RADIATION-ENHANCED MIXING: THE SQUARE-ROOT FLUX LAW

1. Result and conventions

An ion beam of flux φ (ions per area and time) creates mobile vacancies and interstitials in equal numbers, at a rate G per volume. If most of them recombine with each other, interstitials move much faster than vacancies, and weak unbiased sinks balance the two populations, the atoms diffuse with

  D_rad = 2 V_at √[G D_v/(4π r)].

The mixing per ion then varies as φ^(−1/2), and its activation energy is half the vacancy migration energy.

Symbols:
  c_v, c_i   vacancies and interstitials per volume
  D_v, D_i   diffusion coefficients of the defects themselves
  V_at       volume per atom
  r          capture radius for recombination
  k²         sink strength, in units of 1/length²
  E_mv       vacancy migration energy
  Φ = φt     fluence after time t

2. Premises

P1. G counts the pairs that survive the collision cascade and migrate freely. It is uniform, constant in time and proportional to flux: G = gφ, where g is the number of pairs per ion and per depth.

P2. A vacancy and an interstitial annihilate when their distance falls to r. The radius r is small compared with the distance between defects, so that each encounter involves one pair.

P3. Fixed sinks absorb both defects with the same strength k². Their loss rates per volume are k²D_v c_v and k²D_i c_i.

P4. Thermal-equilibrium defects, defect clusters and surface recession are left out.

P5. Each jump of either defect moves one atom by the jump length of that defect. The moved atoms are chosen at random, and the directions of successive displacements of an atom are independent. Correlation factors are therefore one.

P6. Both metals of the bilayer share the same V_at, r, D_v, D_i and g, and they mix ideally. V_at, r, g and k² do not depend on temperature, and D_v = D₀ exp[−E_mv/(k_B T)].

P7. D_i ≫ D_v.

P8. Recombination removes far more defects than sinks do. Section 5 puts this as q ≪ 1.

3. The recombination coefficient

Take one vacancy as the origin and describe an interstitial by its position relative to it. The two random walks are independent, so their mean square displacements add:

  6D_v t + 6D_i t = 6(D_v + D_i)t.

The relative motion is diffusion with coefficient D_v + D_i.

Let n(ρ) be the stationary density of interstitials at distance ρ. It obeys Laplace's equation outside the capture sphere, with n(r) = 0 and n → c_i far away. The spherically symmetric solution is

  n(ρ) = c_i (1 − r/ρ).

The inward current through a sphere of radius ρ is

  4πρ² (D_v + D_i) dn/dρ = 4πρ² (D_v + D_i) c_i r/ρ² = 4π r (D_v + D_i) c_i.

It does not depend on ρ, as a stationary current requires. Multiplication by the number of vacancies per volume gives the recombination rate K c_i c_v with

  K = 4π r (D_v + D_i).

4. Balance equations and the role of the sinks

Production, recombination and sink loss give

  dc_v/dt = G − K c_i c_v − k²D_v c_v
  dc_i/dt = G − K c_i c_v − k²D_i c_i.

Subtraction removes production and recombination, because both act on pairs:

  d(c_v − c_i)/dt = k²(D_i c_i − D_v c_v).

In the steady state with k² > 0 the left side is zero. Hence

  D_v c_v = D_i c_i ≡ J.

Equal products, not equal concentrations, characterise this state. Since D_i ≫ D_v, it follows that c_v ≫ c_i.

The sinks are needed for this step even though they remove few defects. Without them, a crystal that starts free of defects keeps c_v = c_i. Its steady state is then c_v = c_i = √(G/K), and the sum D_v c_v + D_i c_i becomes √[G(D_v + D_i)/(4π r)]. With D_i ≫ D_v that expression follows the interstitial mobility, so the vacancy migration energy drops out. The square-root law with D_v belongs to weak sinks that have had time to act; Section 9 derives that time.

5. Steady state

Insert c_v = J/D_v and c_i = J/D_i into either balance:

  G = 4π r J²/D_r + k²J,  with D_r = D_i D_v/(D_i + D_v).

Define the scale J₀ and the dimensionless sink parameter q by

  J₀ = √[G D_r/(4π r)],  q = k²J₀/G.

With y = J/J₀ the balance reads y² + qy = 1. Its positive root is

  y = √(1 + q²/4) − q/2.

The share of defects lost to sinks is f = k²J/G = qy. For q → 0, y → 1 and f → 0. This is the recombination limit of P8.

For D_i ≫ D_v, D_r → D_v. Both limits together give

  J = √[G D_v/(4π r)],  c_v = √[G/(4π r D_v)].

In these limits J₀/G = 1/(4π r c_v), and therefore

  q = k²/(4π r c_v).

The parameter q compares the strength of the fixed sinks with the strength of the vacancies as traps for interstitials.

6. From defect motion to atomic diffusion

Let a vacancy jump at rate Γ_v over the length λ_v, and an interstitial at rate Γ_i over λ_i. For isotropic uncorrelated jumps,

  D_v = Γ_v λ_v²/6,  D_i = Γ_i λ_i²/6.

By P5 the squared atomic displacements, summed over all atoms in a unit volume, grow at the rate

  c_v Γ_v λ_v² + c_i Γ_i λ_i² = 6(D_v c_v + D_i c_i).

Cross terms between successive displacements average to zero. A unit volume holds 1/V_at atoms, so the mean square displacement per atom grows at the rate 6V_at(D_v c_v + D_i c_i). In three dimensions this rate equals 6D_rad:

  D_rad = V_at (D_v c_v + D_i c_i) = 2 V_at J.

The factor 2 expresses equal contributions from vacancies and interstitials. Insertion of the limiting J gives

  D_rad = 2 V_at √[G D_v/(4π r)].

Dimension check: G D_v/r has the dimension 1/(length² time²). Its root times a volume has the dimension length²/time, as a diffusion coefficient must.

7. Mixing per ion

Let x be the distance from the original interface, with one metal filling x < 0. While the layers are thick compared with the mixed zone, the atomic fraction C of this metal is

  C(x, t) = ½ erfc[x/√(4D_rad t)].

Its slope −dC/dx is a normalised Gaussian with variance σ² = 2D_rad t. Define the mixing per ion as M = σ²/Φ. Since Φ = φt,

  M = 2D_rad/φ.

Insert G = gφ into the law for D_rad:

  M = (4V_at/φ) √[gφD_v/(4π r)] = 2V_at √[g D_v/(π r φ)].

Two consequences follow.

Flux: D_rad grows as φ^(1/2), but the time needed for a fixed fluence falls as 1/φ. Hence M varies as φ^(−1/2). A fourfold flux halves M.

Temperature: at fixed flux, M varies as D_v^(1/2). Therefore

  −d ln M/d[1/(k_B T)] = E_mv/2.

The other half of the migration energy is offset by the vacancy concentration, which varies as D_v^(−1/2): slower vacancies accumulate to a higher density.

8. Finite sink loss changes both exponents together

Keep D_i ≫ D_v, but let the sink share f be finite. The steady balance is

  G = 4π r J²/D_v + k²J.

The first term is (1 − f)G and the second is fG. Small relative changes obey

  d ln G = (1 − f)(2 d ln J − d ln D_v) + f d ln J.

At fixed D_v this gives

  d ln J/d ln G = 1/(2 − f).

At fixed G it gives

  d ln J/d ln D_v = (1 − f)/(2 − f).

M is proportional to J/φ, so its flux exponent is 1/(2 − f) − 1 = −(1 − f)/(2 − f). With

  p = (1 − f)/(2 − f),

the local laws are

  M ∝ φ^(−p),  activation energy = pE_mv.

One number p governs both. It equals ½ at f = 0 and falls to 0 at f = 1, since dp/df = −1/(2 − f)² is negative. In the sink limit the mixing per ion depends neither on flux nor on the vacancy migration energy.

9. Time to reach the steady state

For D_i ≫ D_v, interstitials relax at the rate D_i(4π r c_v + k²), which is at least k²D_i. They follow the slowly changing vacancy density, and their balance becomes

  G = D_i c_i (4π r c_v + k²).

Drop k² beside 4π r c_v, as q ≪ 1 permits near the steady state, and use J₀² = G D_v/(4π r). Then D_i c_i = J₀²/(D_v c_v). With dc_i/dt dropped as well, the difference equation of Section 4 becomes

  dc_v/dt = k²[J₀²/(D_v c_v) − D_v c_v].

Set y = D_v c_v/J₀ and u = t/τ, with τ = 1/(2k²D_v). Then

  dy/du = ½(1/y − y),  or  d(y²)/du = 1 − y².

In this reduced model, with y = 0 at the start,

  y = √(1 − e^(−u)).

The build-up time is τ. It contains the sink strength, although the final D_rad does not.

During build-up D_rad(t) = V_at J₀ (y + 1/y), which is never below its final value 2V_at J₀. The surplus integrates to a finite amount. With du = 2y dy/(1 − y²),

  ∫₀^∞ (y + 1/y − 2) du = 2 ∫₀¹ (1 − y)/(1 + y) dy = 2(2 ln 2 − 1).

For t ≫ τ it follows that

  ∫₀^t D_rad dt′ = 2V_at J₀ [t + (2 ln 2 − 1)τ].

The transient acts like an extension of the irradiation by (2 ln 2 − 1)τ.

10. Influence of a free surface

Let a plane surface at depth z = 0 absorb every defect that reaches it. In the steady state the balances gain the terms D_v d²c_v/dz² and D_i d²c_i/dz². Their difference shows that w = D_i c_i − D_v c_v obeys

  d²w/dz² = k²w.

Since w vanishes at the surface and stays bounded in depth, w = 0. Hence D_v c_v = D_i c_i = J(z) holds at every depth. For q ≪ 1 and D_i ≫ D_v,

  d²J/dz² = (4π r/D_v)(J² − J₀²).

With y = J/J₀, ξ = z/ℓ and

  ℓ = √[D_v/(8π r J₀)] = 1/√(8π r c_v),

where c_v is the value deep inside, this becomes d²y/dξ² = ½(y² − 1). The solution with y(0) = 0 and y → 1 is

  y = 3 tanh²[(ξ + ξ₀)/2] − 2,  tanh²(ξ₀/2) = 2/3.

The depletion 1 − y = 3/cosh²[(ξ + ξ₀)/2] decays as e^(−ξ) at large depth. The uniform result applies at depths of many ℓ.

11. Numerical illustration: a Cu–Ni bilayer under Kr⁺

The example is a model Cu–Ni bilayer with one parameter set for both metals. Its results belong to the model.

Given conditions:
  Kr⁺ energy                 300 keV
  thickness of each layer    50 nm
  temperature                500 K
  flux φ                     10¹² cm⁻² s⁻¹
  fluence Φ                  2 × 10¹⁵ cm⁻²

Assumed model parameters:
  share of ion energy spent on damage    0.7
  damage energy per freely migrating pair    1 keV
  atomic volume V_at              0.0115 nm³
  capture radius r                0.5 nm
  prefactor D₀, both defects      5 × 10⁻⁷ m²/s
  vacancy migration energy        0.9 eV
  interstitial migration energy   0.1 eV
  sink strength k²                10¹⁴ m⁻²

Defect production. The damage energy is assumed to be spread evenly over both layers, a depth of 100 nm. Dividing damage energy by this depth and by the energy per pair gives

  g = 2.10 pairs per ion and nm,
  G = gφ = 2.10 × 10²⁵ m⁻³ s⁻¹.

Defect mobility. The Arrhenius law gives

  D_v = 4.24 × 10⁻¹⁶ m²/s,
  D_i = 4.91 × 10⁻⁸ m²/s.

Their ratio D_v/D_i = 8.64 × 10⁻⁹ meets P7.

Steady state. The limiting formulas give

  c_v = 2.81 × 10²⁴ m⁻³, or a site fraction V_at c_v = 3.23 × 10⁻⁵,
  q = 0.00567.

Recombination therefore dominates, as P8 requires. The product r³c_v = 3.51 × 10⁻⁴ confirms that r is small compared with the vacancy spacing.

Diffusion and mixing. The square-root law gives

  D_rad = 2.74 × 10⁻²⁰ m²/s,
  M = 2D_rad/φ = 5.48 nm⁴ per ion.

The fluence takes t = Φ/φ = 2000 s and produces

  σ = √(MΦ) = 10.5 nm.

Four standard deviations fit within one layer, so the thick-layer profile of Section 7 is consistent with the geometry.

Checks on the premises. The build-up time is τ = 11.8 s, and the transient extends the irradiation by an equivalent 4.56 s. The surface length is ℓ = 5.32 nm; at the depth of the interface the surface lowers J by the fraction 1.0 × 10⁻⁴.

Flux dependence at the same temperature, in nm⁴ per ion:

  flux     M, square-root law     M, with sink loss
  φ/4      10.95     10.89
  φ        5.476       5.460
  4φ       2.738     2.734

At flux φ the sink share is f = 0.00565. The local exponent is p = 0.4986, and the apparent activation energy is pE_mv = 0.4487 eV, compared with E_mv/2 = 0.4500 eV in the recombination limit.

The mixing per ion is nearly independent of flux at low flux and joins the square-root law at high flux; the two limiting lines cross at φ = 3.2 × 10⁷ cm⁻² s⁻¹, where q = 1. The plot shows the steady-state M against φ with and without sink loss, at the fixed temperature of 500 K and sink strength k² = 10¹⁴ m⁻², with the other model parameters unchanged.

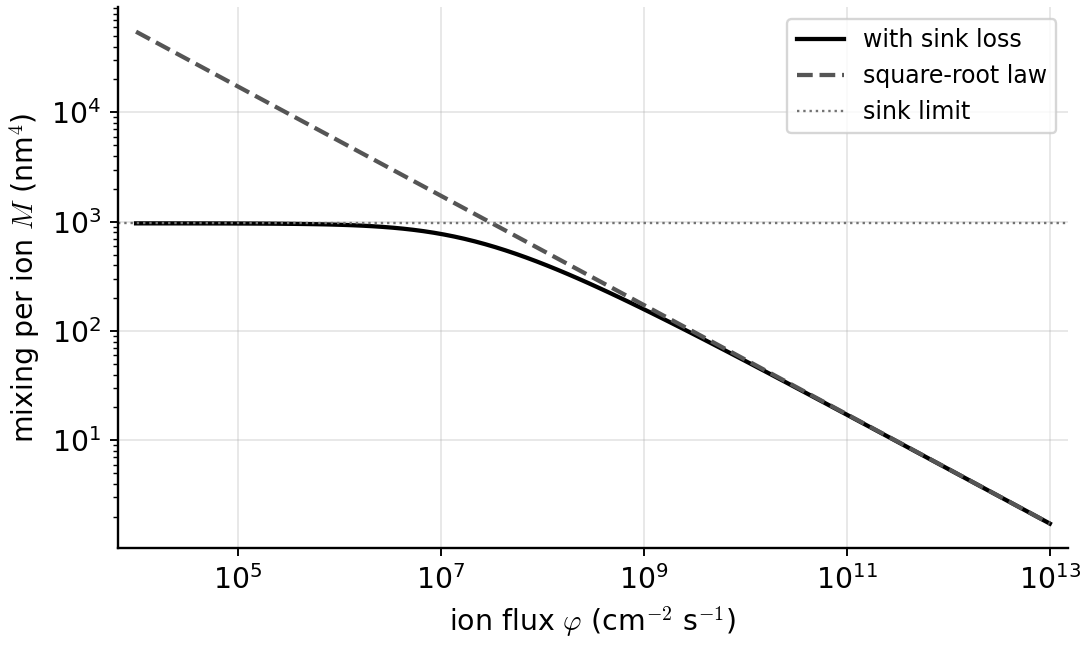

